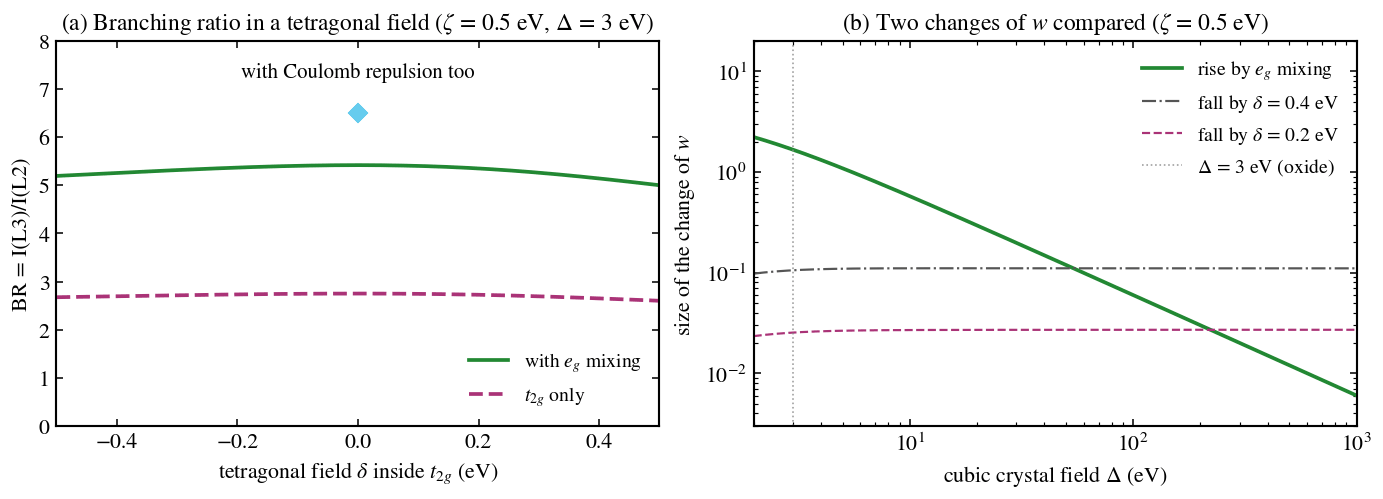

The integrated white lines of a 5d⁵ ion such as Ir⁴⁺ obey the spin-orbit sum rule

$$\mathrm{BR}=\frac{I(L_3)}{I(L_2)}=\frac{10+w}{5-w},\qquad w=-\Big\langle\sum_i \mathbf l_i\cdot\mathbf s_i\Big\rangle ,$$

with angular momenta in units of $\hbar$. A hole in the pure $j_\mathrm{eff}=1/2$ orbital, with empty $e_g$ orbitals, gives $w=1$. Two perturbations move $w$ away from this value: spin-orbit coupling $\zeta$ mixes $e_g$ into the filled $t_{2g}$ quartet across the cubic field $\Delta$, and a tetragonal field $\delta$ reshapes the hole inside $t_{2g}$. The curves compare them for independent electrons in an ionic model.

Panel (a) sets the scale. The vertical distance between the two curves is the effect of mixing; the sag of either curve away from its top is the effect of $\delta$. Even at the right edge, where $\delta=\zeta$, the green curve has sagged by less than half a unit.

The shapes in panel (b) show why. The green line falls tenfold for each tenfold increase of $\Delta$ over most of the range, so mixing acts at first order:

$$\delta w_\mathrm{mix}\simeq \frac{12\,\zeta}{\Delta}.$$

The $e_g$ population is only second order in $\zeta/\Delta$, but $w$ contains the $t_{2g}$–$e_g$ cross term, which is linear in the admixed amplitude. The tetragonal field has no such linear term, because the $j_\mathrm{eff}=1/2$ orbital already gives the largest $w$ possible within $t_{2g}$. Halving $\delta$ therefore lowers the horizontal line about fourfold:

$$\delta w_\mathrm{tet}\simeq -\frac{4\,\delta^2}{27\,\zeta^2}.$$

Equating the two magnitudes gives the cubic field at which they balance,

$$\Delta_c\simeq \frac{81\,\zeta^3}{\delta^2},$$

or 63 eV for $\delta=0.4$ eV. The drawn crossing lies somewhat to the left, since at this $\delta$ the fall already exceeds its leading term. Now compare its position with the dotted line, which marks a typical oxide: no real crystal field comes near the balance point. On the dotted line itself, the heights of the green and dash-dotted curves give the ratio of the two effects in practice.

A real tetragonal distortion also splits the $e_g$ levels, which pushes $w$ up and can reverse the sign of the small net change. For splittings of ordinary size, it remains a matter of per cent.

Coulomb repulsion ranks between the two. The diamond, computed with all d⁵ configurations and one representative set of Slater integrals, stands about one unit above the green curve. For an iridate, then, a model of BR needs $e_g$ mixing first and multiplets second; a modest tetragonal field is a fine correction.